# Does this defect add 1.5 states?

No, the total change is zero. You took your 1.5 from the right-hand end of the dashed curve in (b), and that curve leaves out part of the count. You can find the missing part in (a) with a ruler.

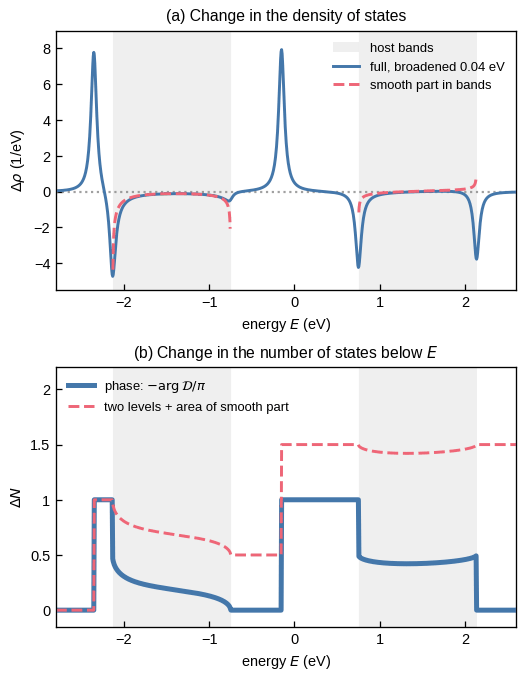

The figure is for a model chain with alternating site energies. One site is lowered in energy and its two bonds are weakened. Counts are per spin direction.

**Start with a height.** The blue curve in (a) is broadened, so a sharp level appears as a Lorentzian of half-width 0.04 eV, with area $\pi \times 0.04\ \text{eV} \times \text{height}$. The peak in the gap is just under 8 per eV high, which gives about $0.126 \times 8 \approx 1.0$: one state.

Now read the depth of the dip at the bottom of the upper band and use the same formula. The result is rough, because the smooth background also contributes, but it is clearly not a whole state.

**Compare it with a phase.** The solid curve in (b) involves no area. It is $-\arg\mathcal D/\pi$, where $\mathcal D$ is a determinant comparing the chain with and without the defect. Look at its drop at the same energy: it matches your area.

The phase also explains the size. At a new bound level $\mathcal D$ has a simple zero, and passing it turns the phase by $\pi$, which counts as one state. At this band edge $\mathcal D$ diverges as an inverse square root. That turns the phase half as far, in the opposite sense, so half a state is lost.

**Now check all four band edges.** Three have a deep blue dip in (a) and a sudden drop in (b). The fourth has neither; find it. The dashed count includes the two levels and the smooth area, but none of these sudden edge losses:

$$1.5 - 3\times\tfrac12 = 0.$$

Follow the solid curve across each grey band and you'll see that each band gives up one state in total. Those two states are the two bound levels. The half-state edge terms belong to this one-dimensional host, so don't carry them over to every crystal.